\section*{The tangent plane as a linear program, and its inversion from mixture energies}

\subsection*{1. Conventions and model}

The model gate stack contains a metal M, silicon and oxygen. Its candidate phases are the elements M, Si and O$_2$, the oxides MO$_2$ and SiO$_2$, the silicate MSiO$_4$ and the silicide MSi$_2$. All have fixed composition. Temperature and pressure are zero, so energy decides stability. Interface and strain energies are set to zero, so the energies of coexisting phases add.

\begin{itemize}
\item $x_{ik}$ is the atomic fraction of element $i$ in phase $k$; $\sum_i x_{ik}=1$.
\item $E_k$ is the formation energy per atom of phase $k$. The elements in their reference phases have $E=0$.
\item $n_k$ is the fraction of all atoms of a mixture that sit in phase $k$.
\item $\mu_i$ is the chemical potential of element $i$ per atom, relative to the same reference phases.
\end{itemize}

With the order (M, Si, O), the composition vectors are
\begin{equation}
\begin{aligned}
\mathbf x_{\rm Si}&=(0,1,0), & \mathbf x_{A}&=(\tfrac13,0,\tfrac23), & \mathbf x_{B}&=(\tfrac16,\tfrac16,\tfrac23),\\
\mathbf x_{S}&=(0,\tfrac13,\tfrac23), & \mathbf x_{T}&=(\tfrac13,\tfrac23,0),
\end{aligned}
\label{eq:comp}
\end{equation}
where $A$ = MO$_2$, $B$ = MSiO$_4$, $S$ = SiO$_2$ and $T$ = MSi$_2$.

\subsection*{2. Primal, dual and slack}

The hull energy at overall composition $\mathbf x$ is the primal optimum
\begin{equation}
E^*(\mathbf x)=\min_{n}\sum_k n_kE_k,\qquad \sum_k n_k\mathbf x_k=\mathbf x,\quad n_k\ge 0 .
\label{eq:primal}
\end{equation}
Summing the constraint over the elements gives $\sum_k n_k=1$. The dual problem is
\begin{equation}
\max_{\mu}\ \boldsymbol\mu\cdot\mathbf x,\qquad \boldsymbol\mu\cdot\mathbf x_k\le E_k\ \text{ for all } k,
\label{eq:dual}
\end{equation}
with $\mu_i$ of either sign, because the primal constraints are equalities.

Define the slack $\Delta_k=E_k-\boldsymbol\mu\cdot\mathbf x_k$. For any feasible pair $(n,\boldsymbol\mu)$,
\begin{equation}
\sum_k n_kE_k-\boldsymbol\mu\cdot\mathbf x=\sum_k n_k\Delta_k\ \ge 0 .
\label{eq:gap}
\end{equation}
Every dual value is thus a lower bound on every primal value.

The primal is feasible, since the elements are candidates. Its feasible set is closed and bounded, since the $n_k$ are non-negative and sum to 1. The strong duality theorem of linear programming then states that both optima are attained and equal. The right side of \eqref{eq:gap} vanishes at the optimum, and each of its terms is non-negative, so
\begin{equation}
n_k\Delta_k=0\quad\text{for every } k .
\label{eq:cs}
\end{equation}
This is complementary slackness. A phase that is present touches the plane $\boldsymbol\mu\cdot\mathbf x$; a phase above the plane is absent. The slack $\Delta_k$ is the height of phase $k$ above the plane, measured at the composition of $k$.

\subsection*{3. The data}

Four equilibrated mixtures have been evaluated. In each, phase analysis finds Si, MO$_2$ and MSiO$_4$, all in non-zero amounts. The readings $e_r$ are formation energies per atom. All values are made for this exercise and rounded.

\begin{center}
\begin{tabular}{cccc}
$r$ & $a_r=x_{\rm M}$ & $b_r=x_{\rm O}$ & $e_r$ (eV/atom)\\ \hline
1 & 0.20 & 0.50 & $-2.753$\\
2 & 0.10 & 0.30 & $-1.616$\\
3 & 0.12 & 0.45 & $-2.362$\\
4 & 0.25 & 0.55 & $-3.088$
\end{tabular}
\end{center}

Silicon makes up the rest of each composition, and the compositions are exact. The errors of the $e_r$ are independent, with mean zero and standard deviation $\sigma=2$ meV/atom, rounding included.

Two competing phases were evaluated separately: $E_S=-3.10$ eV/atom for SiO$_2$ and $E_T=-0.55$ eV/atom for MSi$_2$. Their errors are independent of each other and of the $e_r$, with mean zero and standard deviation $\sigma_p=3$ meV/atom.

\textbf{Task.} Infer the chemical potentials, the energies of MO$_2$ and MSiO$_4$, and the heights of the competing phases, each with its standard error.

\subsection*{4. One plane for all four mixtures}

Solving $\sum_k n_k\mathbf x_k=\mathbf x$ for the three phases found gives
\begin{equation}
n_{\rm Si}=1-\tfrac32x_{\rm O},\qquad n_A=6x_{\rm M}-\tfrac32x_{\rm O},\qquad n_B=3x_{\rm O}-6x_{\rm M}.
\label{eq:lever}
\end{equation}
All twelve amounts are positive, in agreement with the phase analysis. For mixture 1 they are $n_{\rm Si}=0.250$, $n_A=0.450$ and $n_B=0.300$.

By \eqref{eq:cs}, the three present phases have zero slack:
\begin{equation}
\mu_{\rm Si}=0,\qquad \mu_{\rm M}+2\mu_{\rm O}=3E_A,\qquad \mu_{\rm M}+\mu_{\rm Si}+4\mu_{\rm O}=6E_B .
\label{eq:touch}
\end{equation}
These equations are linearly independent and have the single solution
\begin{equation}
\mu_{\rm Si}=0,\qquad \mu_{\rm M}=6(E_A-E_B),\qquad \mu_{\rm O}=3E_B-\tfrac32E_A .
\label{eq:mu}
\end{equation}
The same $\boldsymbol\mu$ therefore serves all four mixtures. Equality of the optima turns each reading into a linear equation,
\begin{equation}
e_r=\mu_{\rm M}a_r+\mu_{\rm O}b_r+\varepsilon_r ,
\label{eq:model}
\end{equation}
where $\varepsilon_r$ is the error of the reading. There are four readings for two unknowns.

\subsection*{5. Inversion}

Minimise $Q=\sum_r(e_r-\mu_{\rm M}a_r-\mu_{\rm O}b_r)^2$. Write $S_{aa}=\sum_r a_r^2$, $S_{ab}=\sum_r a_rb_r$, and likewise for the other pairs. Setting both derivatives of $Q$ to zero gives
\begin{equation}
\begin{aligned}
S_{aa}\mu_{\rm M}+S_{ab}\mu_{\rm O}&=S_{ae},\\
S_{ab}\mu_{\rm M}+S_{bb}\mu_{\rm O}&=S_{be}.
\end{aligned}
\label{eq:normal}
\end{equation}
With $D=S_{aa}S_{bb}-S_{ab}^2$ the solution is
\begin{equation}
\mu_{\rm M}=\frac{S_{bb}S_{ae}-S_{ab}S_{be}}{D},\qquad
\mu_{\rm O}=\frac{S_{aa}S_{be}-S_{ab}S_{ae}}{D}.
\label{eq:ls}
\end{equation}
The data yield
\[
\mu_{\rm M}=-1.936\ \text{eV},\qquad \mu_{\rm O}=-4.734\ \text{eV}.
\]
Equation \eqref{eq:touch} then returns the energies of the two compounds, neither of which was evaluated alone:
\[
E_A=-3.801\ \text{eV/atom},\qquad E_B=-3.479\ \text{eV/atom}.
\]

\textbf{Check of the fit.} The fitted values are the projection of the four readings onto a two-dimensional space. The residuals lie in the remaining two dimensions, so the mean of $Q$ is $(4-2)\sigma^2$. The data give $Q/\sigma^2=1.69$, below the mean value 2.

\subsection*{6. How errors in the readings carry through}

Equation \eqref{eq:ls} is linear in the readings. Hence $\delta\mu_{\rm M}=\sum_r g_r\varepsilon_r$ and $\delta\mu_{\rm O}=\sum_r h_r\varepsilon_r$, with gains
\begin{equation}
g_r=\frac{S_{bb}a_r-S_{ab}b_r}{D},\qquad h_r=\frac{S_{aa}b_r-S_{ab}a_r}{D}.
\label{eq:gain}
\end{equation}
For independent errors the variances need $\sum_r g_r^2$. Expanding the square,
\begin{equation}
\sum_r g_r^2=\frac{S_{bb}^2S_{aa}-2S_{bb}S_{ab}^2+S_{ab}^2S_{bb}}{D^2}=\frac{S_{bb}}{D}.
\label{eq:gsq}
\end{equation}
In the same way $\sum_r h_r^2=S_{aa}/D$ and $\sum_r g_rh_r=-S_{ab}/D$. Therefore
\begin{equation}
\sigma_{\rm M}=\sigma\sqrt{\frac{S_{bb}}{D}},\qquad
\sigma_{\rm O}=\sigma\sqrt{\frac{S_{aa}}{D}},\qquad
\rho=-\frac{S_{ab}}{\sqrt{S_{aa}S_{bb}}},
\label{eq:sig}
\end{equation}
where $\rho$ is the correlation coefficient of the two errors. Numerically, $\sigma_{\rm M}=29.6$ meV, $\sigma_{\rm O}=11.5$ meV and $\rho=-0.982$.

\textbf{Origin of the amplification.} Lagrange's identity gives
\begin{equation}
D=\sum_{r<s}(a_rb_s-a_sb_r)^2 .
\label{eq:lagrange}
\end{equation}
$D$ vanishes if all mixtures have the same ratio M:O. Such mixtures differ by added silicon alone, and silicon carries $\mu_{\rm Si}=0$. Their readings then fix one combination of $\mu_{\rm M}$ and $\mu_{\rm O}$ and leave the other free. Here $D=0.00387$, against $S_{aa}S_{bb}=0.107$.

\textbf{Linear combinations.} For $q=u\mu_{\rm M}+v\mu_{\rm O}$ with fixed $u$ and $v$,
\begin{equation}
\sigma_q^2=\frac{\sigma^2}{D}\left(u^2S_{bb}-2uvS_{ab}+v^2S_{aa}\right).
\label{eq:lin}
\end{equation}
MO$_2$ has $(u,v)=(\tfrac13,\tfrac23)$ and MSiO$_4$ has $(\tfrac16,\tfrac23)$. The standard errors are $2.77$ meV/atom for $E_A$ and $2.95$ meV/atom for $E_B$. Both are smaller than $\sigma_{\rm O}$ and $\sigma_{\rm M}$: the term with $-2uvS_{ab}$ is negative for $u,v>0$, so the correlated errors partly cancel.

The standard error $\sigma_q$ of the plane's energy $q=\boldsymbol\mu\cdot\mathbf x$ is plotted along the line $x_{\rm O}=\tfrac23$ from SiO$_2$ (left edge) through MSiO$_4$ to MO$_2$ (right edge), with $\mu_{\rm Si}=0$, the four mixtures of the table and $\sigma=2$ meV/atom held fixed. The two curves start together at SiO$_2$, where $u=0$. With the correlation the error then falls to a minimum between MSiO$_4$ and MO$_2$, whereas without the term $-2uvS_{ab}$ it would rise all the way.

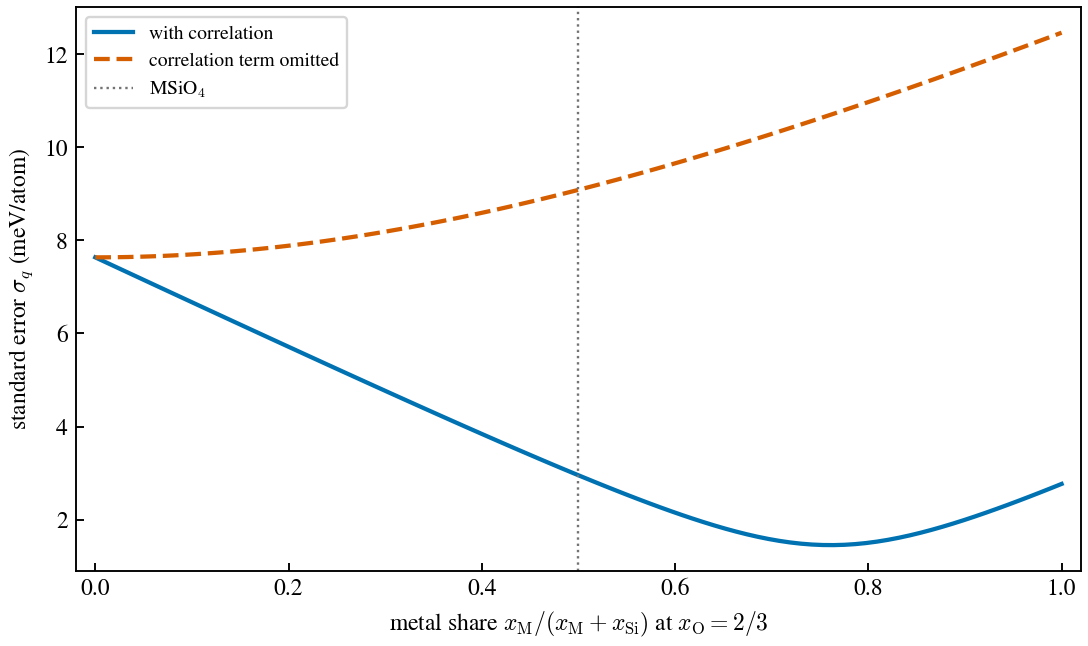

\textbf{Common offset.} Suppose all four readings are shifted by the same $\delta$. This error is not independent from reading to reading, so \eqref{eq:sig} does not cover it. The gains add linearly:
\begin{equation}
\delta\mu_{\rm M}=\delta\sum_r g_r=-3.24\,\delta,\qquad
\delta\mu_{\rm O}=\delta\sum_r h_r=3.36\,\delta .
\label{eq:offset}
\end{equation}

\subsection*{7. Heights of the absent phases}

With $\mu_{\rm Si}=0$ the slacks of the competing compounds are
\begin{equation}
\Delta_S=E_S-\tfrac23\mu_{\rm O},\qquad \Delta_T=E_T-\tfrac13\mu_{\rm M}.
\label{eq:heights}
\end{equation}
The errors of $E_S$ and $E_T$ are independent of those of $\boldsymbol\mu$, so variances add:
\begin{equation}
\sigma_{\Delta S}^2=\sigma_p^2+\tfrac49\sigma_{\rm O}^2,\qquad
\sigma_{\Delta T}^2=\sigma_p^2+\tfrac19\sigma_{\rm M}^2 .
\label{eq:hsig}
\end{equation}

\begin{center}
\begin{tabular}{lcc}
phase & height (meV/atom) & standard error (meV/atom)\\ \hline
SiO$_2$ & 55.9 & 8.20\\
MSi$_2$ & 95.4 & 10.3
\end{tabular}
\end{center}

Both heights exceed three standard errors. The elements M and O$_2$ have heights $-\mu_{\rm M}$ and $-\mu_{\rm O}$, which are positive. The inferred $\boldsymbol\mu$ thus satisfies every constraint in \eqref{eq:dual}. By \eqref{eq:gap}, the assemblage Si + MO$_2$ + MSiO$_4$ is optimal within the candidate list at the inferred energies.

\textbf{Meaning as reaction energies.} Inserting \eqref{eq:mu} into \eqref{eq:heights} gives
\begin{equation}
\Delta_S=E_S+E_A-2E_B,\qquad \Delta_T=E_T-2E_A+2E_B .
\label{eq:react}
\end{equation}
Multiplied by 3, these are the energies released per formula unit of the absent phase in
\[
\mathrm{SiO_2+MO_2\to MSiO_4},\qquad
\mathrm{MSi_2+MSiO_4\to 2\,MO_2+3\,Si}.
\]
The compositions of SiO$_2$ and MSi$_2$ lie outside the triangle Si--MO$_2$--MSiO$_4$: by \eqref{eq:lever}, SiO$_2$ would need $n_A=-1$ and MSi$_2$ would need $n_B=-2$. Their heights refer to the extended plane of this triangle, not to a decomposition into its three phases.

\subsection*{8. Both sides of the duality at mixture 1}

\textbf{Primal side.} Compare the stable assemblage with two others that supply the composition of mixture 1 with non-negative amounts. Equation \eqref{eq:gap} gives their excess energies without a new minimisation.

\begin{center}
\begin{tabular}{lcc}
assemblage & energy (eV/atom) & excess\\ \hline
Si + MO$_2$ + MSiO$_4$ & $-2.7542$ & 0\\
Si + MO$_2$ + SiO$_2$ & $-2.7458$ & $\tfrac12n_B\Delta_S$\\
Si + MSiO$_4$ + MSi$_2$ & $-2.7327$ & $\tfrac12n_A\Delta_T$
\end{tabular}
\end{center}

Here $n_A$ and $n_B$ are the amounts in the stable assemblage. The factors $\tfrac12$ follow from the composition balance: the second assemblage contains $n_S=\tfrac12n_B$, the third $n_T=\tfrac12n_A$.

\textbf{Dual side.} Keep the plane in contact with MO$_2$, so that $\mu_{\rm O}=(3E_A-p)/2$ with $p=\mu_{\rm M}$ variable. Raise $\mu_{\rm Si}$ until a constraint binds. Near the solution the constraints of SiO$_2$ and MSi$_2$ have positive slack, so Si or MSiO$_4$ binds:
\begin{equation}
\mu_{\rm Si}=\min\{0,\ p-6(E_A-E_B)\}.
\label{eq:edge}
\end{equation}
The dual value is $f(p)=x_{\rm M}p+x_{\rm O}(3E_A-p)/2+x_{\rm Si}\mu_{\rm Si}$. Using \eqref{eq:lever}, its slopes are
\begin{equation}
f'=+n_{\rm Si}\ \text{ for } p<6(E_A-E_B),\qquad
f'=-\tfrac16n_B\ \text{ for } p>6(E_A-E_B).
\label{eq:slopes}
\end{equation}
The maximum sits at $p=6(E_A-E_B)$, which is \eqref{eq:mu}. The phase amounts of the primal appear as slopes of the dual.

\subsection*{9. Problems}

\textbf{1.} Predict the energy of a mixture with $x_{\rm M}=0.15$ and $x_{\rm O}=0.40$, with the standard error of the prediction.

\emph{Solution.} Equation \eqref{eq:lever} gives positive amounts of all three phases, so the same plane applies. The energy is $\mu_{\rm M}x_{\rm M}+\mu_{\rm O}x_{\rm O}=-2.1840$ eV/atom. Equation \eqref{eq:lin} with $(u,v)=(x_{\rm M},x_{\rm O})$ gives a standard error of $0.873$ meV/atom, smaller than that of a single reading.

\textbf{2.} Drop the premise of exact compositions. Which error in $x_{\rm O}$, compensated by silicon at fixed $x_{\rm M}$, changes a mixture energy by $\sigma$?

\emph{Solution.} Within the triangle the change is $\mu_{\rm O}\,\delta x_{\rm O}$, because $\mu_{\rm Si}=0$. Hence $|\delta x_{\rm O}|=\sigma/|\mu_{\rm O}|$, which is 0.0422 atomic percent.

\textbf{3.} A mixture consists of MO$_2$ and MSiO$_4$ alone. Find all optimal $\boldsymbol\mu$ and the range of the oxygen potential.

\emph{Solution.} Two phases give two equalities for three potentials. Starting from the solution \eqref{eq:mu}, the remaining freedom is
\begin{equation}
(\mu_{\rm M},\mu_{\rm Si},\mu_{\rm O})\to(\mu_{\rm M}-2t,\ -2t,\ \mu_{\rm O}+t),
\label{eq:free}
\end{equation}
which leaves $\boldsymbol\mu\cdot\mathbf x_A$ and $\boldsymbol\mu\cdot\mathbf x_B$ unchanged. The height of Si becomes $2t$, so $t\ge0$. The height of O$_2$ becomes $-\mu_{\rm O}-t$, so $t\le-\mu_{\rm O}$. The height of SiO$_2$ is unchanged; those of M and MSi$_2$ grow by $2t$. The oxygen potential therefore runs from $-4.734$ eV, where Si joins, to 0, where O$_2$ joins. The lower end carries the standard error $\sigma_{\rm O}=11.5$ meV; the upper end is fixed by the reference.